# Infrared divergence of finite-order correlation energy in a metal

The metal is modelled by the three-dimensional, spin-unpolarised electron gas in its ground state, with a uniform neutralising background. In Hartree atomic units the density is $n=3/(4\pi r_s^3)=k_F^3/(3\pi^2)$, so that $k_F=(9\pi/4)^{1/3}/r_s$. The unperturbed Hamiltonian is the kinetic energy, and energy denominators therefore contain the free-particle energies $k^2/2$. The perturbation is the Coulomb interaction $v_q=4\pi/q^2$, whose $q=0$ component is cancelled by the background.

Sums over wave vectors are replaced by integrals, and momentum transfers are restricted to $q\ge q_{\min}$. We write $x=q/k_F$ and $x_{\min}=q_{\min}/k_F$. Energies denoted by $e$ are per electron.

## Problem 1. The particle–hole spectrum

Lifting an electron from $\mathbf k$ to $\mathbf k+\mathbf q$ costs $\Delta=\mathbf k\cdot\mathbf q+q^2/2$. Find the density of such excitations,

$$S(q,\omega)=2\int\frac{d^3k}{(2\pi)^3}\,\theta(k_F-k)\,\theta(|\mathbf k+\mathbf q|-k_F)\,\delta(\omega-\Delta),$$

for $\omega>0$, and its form at small $q$. Here $\theta$ is the step function and the prefactor accounts for the two spin states.

**Solution.** The delta function fixes the component of $\mathbf k$ along $\mathbf q$ at $k_\parallel=\omega/q-q/2$ and supplies a factor $1/q$. In this plane the occupied states fill a disc of area $\pi[k_F^2-k_\parallel^2]_+$, where $[a]_+=\max(a,0)$. Those whose final state is occupied fill a smaller concentric disc of area $\pi[k_F^2-(k_\parallel+q)^2]_+$. Subtracting, and setting $s=\omega/(qk_F)$, gives

$$S=\frac{k_F}{2\pi^2}\,\sigma(x,s),\qquad \sigma=\frac{[1-(s-x/2)^2]_+-[1-(s+x/2)^2]_+}{2x}.\tag{1}$$

Thus $0\le\sigma\le s$, with $\sigma=s$ for $s<1-x/2$ and $\sigma=0$ for $s>1+x/2$. For small $x$, $\sigma$ equals $s\,\theta(1-s)$ outside a strip of width $x$ around $s=1$. The excitation energies extend down to zero, and their range shrinks in proportion to $q$.

## Problem 2. The second-order energy

With occupied spin orbitals $i,j$ and empty ones $a,b$, the direct second-order energy is

$$E_2=-\frac12\sum_{ijab}\frac{|\langle ij|ab\rangle|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.$$

Find its behaviour per electron as $x_{\min}\to0$, and show that the exchange term does not cancel the divergence.

**Solution.** In a volume $V$ the process $\mathbf k\to\mathbf k+\mathbf q$, $-\mathbf k'\to-\mathbf k'-\mathbf q$ has matrix element $v_q/V$ and denominator $\Delta+\Delta'$. Hence

$$e_2=-\frac1{2n}\int\frac{d^3q}{(2\pi)^3}\,v_q^2\int_0^\infty\!\!\int_0^\infty\frac{S(q,\omega)S(q,\omega')}{\omega+\omega'}\,d\omega\,d\omega'.$$

On inserting (1), all powers of $k_F$ cancel:

$$e_2=-\frac3{\pi^2}\int_{x_{\min}}^\infty\frac{J(x)}{x}\,dx,\qquad J(x)=\int_0^\infty\!\!\int_0^\infty\frac{\sigma(x,s)\sigma(x,t)}{s+t}\,ds\,dt.\tag{2}$$

For large $x$, $\sigma$ has weight $2/(3x)$ centred on $s=x/2$, so $J\simeq4/(9x^3)$ and the integral converges at its upper end. For small $x$, the strip of Problem 1 gives $J(x)=J(0)+O(x)$. Putting $t=rs$ in the half $t<s$ of the unit square yields

$$J(0)=2\int_0^1s^2\,ds\int_0^1\frac{r\,dr}{1+r}=\frac23(1-\ln2).$$

Therefore

$$e_2=A\ln(x_{\min}^2)+C+O(x_{\min}),\qquad A=\frac{1-\ln2}{\pi^2},\tag{3}$$

where $A$ is 0.0311 hartree and the constant $C$ is independent of density. The energy tends logarithmically to $-\infty$.

The exchange term has the opposite sign, carries a factor $1/2$ because the two spins must be equal, and has one factor $v_q$ replaced by $v_p$, with $\mathbf p=\mathbf k+\mathbf k'+\mathbf q$. The component of $\mathbf p$ along $\mathbf q$ is $(\Delta+\Delta')/q=k_F(s+t)$, so $v_p/v_q\le x^2/(s+t)^2$. With $\sigma\le s$, the exchange contribution from $x<x_0$ is at most

$$\frac3{2\pi^2}\int_0^{x_0}x\,dx\int_0^{1+x/2}\!\!\int_0^{1+x/2}\frac{st\,ds\,dt}{(s+t)^3}=\frac3{8\pi^2}\int_0^{x_0}x\left(1+\frac x2\right)dx.$$

This bound vanishes as $x_0^2$, so exchange cannot cancel the logarithm.

## Problem 3. Dependence on cell size

Represent a periodic cubic cell of edge $L$ with $N$ electrons by keeping the integrals and setting $q_{\min}=2\pi/L$, the smallest nonzero momentum transfer in the cell. Find $e_2$ as a function of $N$.

**Solution.** Since $k_FL=(3\pi^2N)^{1/3}$,

$$x_{\min}=\left(\frac{8\pi}{3N}\right)^{1/3}.\tag{4}$$

Equation (3) becomes

$$e_2=-\frac{2(1-\ln2)}{3\pi^2}\ln N+\text{const}+O(N^{-1/3}).\tag{5}$$

At large $N$, each tenfold enlargement lowers the energy per electron by $\frac{2}{3}A\ln10$, or 0.0477 hartree, at any density. The total second-order energy grows as $-N\ln N$ and is not extensive.

## Problem 4. Higher ring terms

The diagram rules give the ring term of order $m\ge2$ as an integral over imaginary frequency $\nu$:

$$e_m=\frac{(-1)^{m+1}}{mn}\int\frac{d^3q}{(2\pi)^3}\int_0^\infty\frac{d\nu}{2\pi}\,(v_q\Pi)^m,\qquad \Pi=\int_0^\infty\frac{2\omega\,S(q,\omega)}{\omega^2+\nu^2}\,d\omega.$$

Verify that $m=2$ reproduces (2), and find the leading divergence for $m>2$.

**Solution.** Put $\nu=uqk_F$. Then $\Pi=(k_F/\pi^2)R$, with

$$R(x,u)=\int_0^\infty\frac{s\,\sigma(x,s)}{s^2+u^2}\,ds.\tag{6}$$

With $z=x/2$, integration gives the Lindhard function

$$R=\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(1+z)^2+u^2}{(1-z)^2+u^2}-\frac u2\left(\arctan\frac{1+z}{u}+\arctan\frac{1-z}{u}\right),$$

whose limit at $x\to0$ is $R_0(u)=1-u\arctan(1/u)$. The expansion parameter is

$$w=v_q\Pi=\frac{\lambda R}{x^2},\qquad \lambda=\frac4{\pi k_F}=\frac4\pi\left(\frac4{9\pi}\right)^{1/3}r_s.$$

The integration measure, including $1/n$, becomes $12x^3\,dx\,du/(\pi^3\lambda^2)$. Defining $I_m(x)=\int_0^\infty R^m\,du$, we obtain

$$e_m=(-1)^{m+1}\frac{12\lambda^{m-2}}{\pi^3m}\int_{x_{\min}}^\infty x^{2(2-m)}I_m(x)\,\frac{dx}{x}.\tag{7}$$

The identity

$$\int_0^\infty\frac{st\,du}{(s^2+u^2)(t^2+u^2)}=\frac{\pi}{2(s+t)}$$

gives $I_2=\pi J/2$, so (7) reproduces (2), and $I_2(0)=\pi(1-\ln2)/3$.

The function $R_0$ lies between 0 and 1 and decays as $1/(3u^2)$. Each $I_m(0)$ is therefore finite and positive; quadrature gives $I_3(0)=$ 0.209. For $m>2$ the lower limit dominates (7):

$$e_m\simeq(-1)^{m+1}\frac{6I_m(0)}{\pi^3m(m-2)}\,\lambda^{m-2}\,x_{\min}^{2(2-m)}.\tag{8}$$

The ring term of order $m$ diverges as $q_{\min}^{2(2-m)}$, or by (4) as $(r_sN^{2/3})^{m-2}$. Successive orders alternate in sign but diverge with different powers, so a truncated ring series is dominated at large $N$ by its last term and has no finite limit.

## Problem 5. Summing the rings

Sum the rings under the integral sign. Show that the result is finite as $x_{\min}\to0$, and find its leading behaviour as $r_s\to0$.

**Solution.** For $w\le1$, the terms $(-1)^{m+1}w^m/m$ with $m\ge2$ sum to $f(w)=\ln(1+w)-w$. The ring energy is defined by using this function for all $w>0$:

$$e_{\rm ring}=\frac{12}{\pi^3\lambda^2}\int_{x_{\min}}^\infty x^3\,dx\int_0^\infty f\!\left(\frac{\lambda R}{x^2}\right)du.\tag{9}$$

It is negative because $f<0$. The bound $|f|\le w^2/2$ ensures convergence at large $x$, and $|f|\le w$ ensures it at small $x$. At fixed $\lambda$ and $x\to0$, $x^2f\to-\lambda R_0$, and $\int_0^\infty R_0\,du=\pi/4$. The part removed by the cutoff is thus

$$e_{\rm ring}(0)-e_{\rm ring}(x_{\min})\simeq-\frac{3x_{\min}^2}{2\pi^2\lambda},\tag{10}$$

which vanishes as $N^{-2/3}$.

Now set $x_{\min}=0$ and split the integral at a fixed $x_0\ll1$. Below $x_0$ replace $R$ by $R_0$. Since $|f'|\le w$ and $R-R_0=O(x)/(1+u^2)$, this changes the energy by $O(x_0)$, uniformly in $\lambda$. The $x$ integration then gives the lower part as

$$D(x_0)=\frac{12}{\pi^3\lambda^2}\int_0^\infty G(x_0^2,\lambda R_0)\,du,\tag{11}$$

$$G(y,b)=\frac14\left[y^2\ln\left(1+\frac by\right)-b^2\ln\left(1+\frac yb\right)-by\right],$$

as follows from $dG(x^2,b)/dx=x^3f(b/x^2)$ and $G(0,b)=0$.

For $b\ll y$, $G\simeq(b^2/4)[\ln(b/y)-1/2]$. Using $3I_2(0)/\pi^3=A$, we find for $\lambda\ll x_0^2$

$$D(x_0)\simeq A\ln\frac{x_c^2}{x_0^2},\qquad x_c=\kappa\sqrt\lambda,\qquad \ln\kappa=\frac1{2I_2(0)}\int_0^\infty R_0^2\ln R_0\,du-\frac14.$$

Quadrature gives $\kappa=$ 0.591, so that $x_c=$ 0.482 $r_s^{1/2}$.

Above $x_0$, $w$ tends to zero with $\lambda$, and (9) reduces to the second-order energy $A\ln(x_0^2)+C+O(x_0)$. The terms in $\ln x_0$ cancel between the two parts. Taking first $\lambda\to0$ and then $x_0\to0$ leaves

$$e_{\rm ring}=A\ln(x_c^2)+C+o(1)=\frac{1-\ln2}{\pi^2}\ln r_s+\text{const}+o(1).\tag{12}$$

At high density the ring sum equals the second-order energy (3) with the cutoff $q_{\min}$ replaced by the screening wave number $x_ck_F\propto r_s^{1/2}k_F$.

## Problem 6. Sodium

Model the conduction electrons of sodium as an electron gas with $r_s=$ 3.93.

(a) Decide whether the high-density form (12) applies.

(b) Find a cell size beyond which the ring series diverges as a series in $m$.

(c) Find the changes of $e_2$, $e_3$ and $e_{\rm ring}$ in this model when the cell is enlarged from $N_1=$ 1000 electrons, using the long-wavelength form $R_0$.

**Solution.** (a) Here $k_F=$ 0.488 bohr$^{-1}$ and $\lambda=$ 2.61, so the premise $\lambda\ll1$ of (12) is not met. The term $A\ln r_s$ is 0.0426 hartree and is positive, whereas (9) is negative. Equations (9)–(11) require no restriction on $\lambda$ and remain applicable.

(b) Since $\sigma=s$ for $s<1-x/2$, equation (6) gives $R(x,0)\ge1-x/2$. Hence $w>1$ at small $u$ whenever $\lambda(1-x/2)>x^2$, that is, for

$$x<x_b=\frac{\sqrt{\lambda^2+16\lambda}-\lambda}{4}.$$

If $x_{\min}<x_b$, the integration includes a region with $w>1$, and $|e_m|$ grows without bound as $m$ increases. At the density of sodium $x_b=$ 1.09, which by (4) corresponds to $N=$ 6.48. The series therefore diverges for every cell of the model with 7 or more electrons.

(c) Enlarging the cell adds the shell $x_{\min}<x<x_1$, where $x_1=$ 0.203 is the cutoff for $N_1$. At $x=x_1$, replacing $R$ by $R_0$ changes each of the three frequency integrals by less than 2 percent. Equations (7) and (11) give

$$\delta e_2=-\frac{2A}{3}\ln\frac N{N_1},\qquad \delta e_3=\frac{2\lambda I_3(0)}{\pi^3}\left(\frac1{x_{\min}^2}-\frac1{x_1^2}\right),\qquad \delta e_{\rm ring}=D(x_1)-D(x_{\min}).$$

The resulting changes per electron are:

| $N$ | $x_{\min}$ | $\delta e_2$ (eV) | $\delta e_3$ (eV) | $\delta e_{\rm ring}$ (eV) |
|---|---|---|---|---|
| 10000 | 0.0943 | −1.30 | 84.5 | −0.0412 |
| 100000 | 0.0438 | −2.60 | 477 | −0.0512 |
| 1000000 | 0.0203 | −3.90 | 2300 | −0.0535 |
| $\infty$ | 0 | $-\infty$ | $+\infty$ | −0.0541 |

At the density of sodium, the second-order energy of the model falls by 1.30 eV per electron for each tenfold increase of $N$, and the third-order ring term rises as $N^{2/3}$. In the ring sum, all wavelengths excluded from the cell of 1000 electrons together contribute the finite amount −54.1 meV per electron.

Enlarging the cell from $N_1=$ 1000 electrons at $r_s=$ 3.93 gives the changes plotted against $N$ on logarithmic axes, with curves for $-\delta e_2$ and $\delta e_3$ and points for the tabulated values of $-\delta e_{\rm ring}$. Both finite-order terms grow without bound, the second-order one as $\ln N$ and the much larger third-order one as $N^{2/3}$. The change in the ring sum is far smaller than either and levels off at a magnitude of 0.0541 eV, marked by the horizontal line.

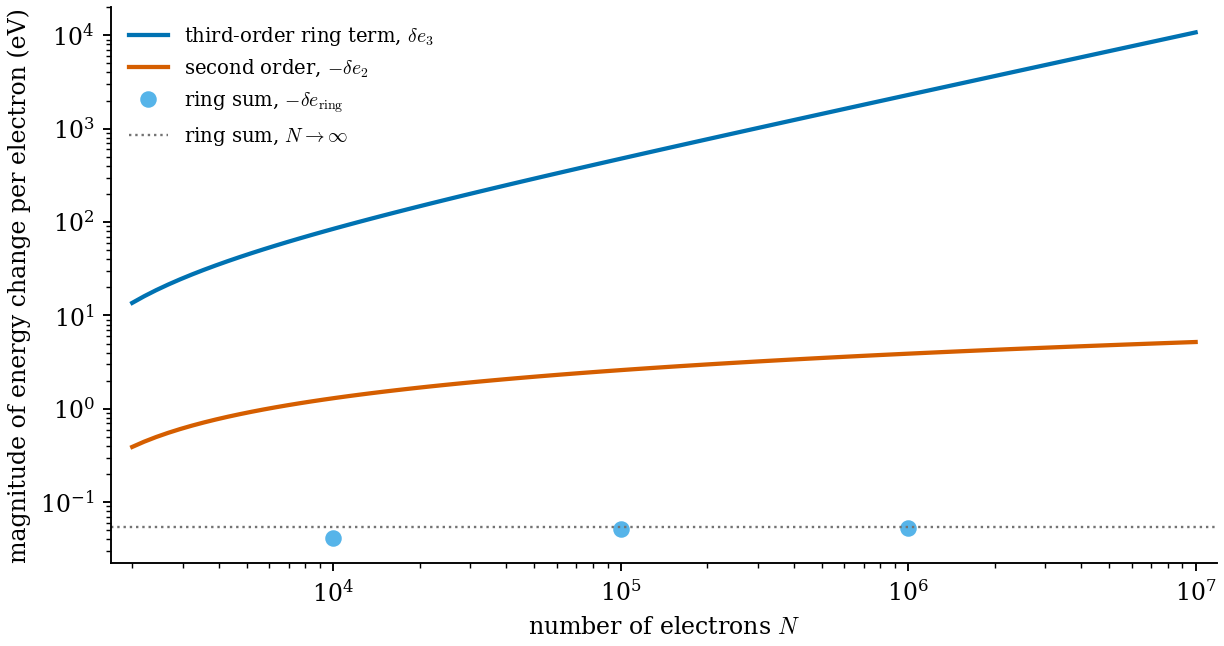

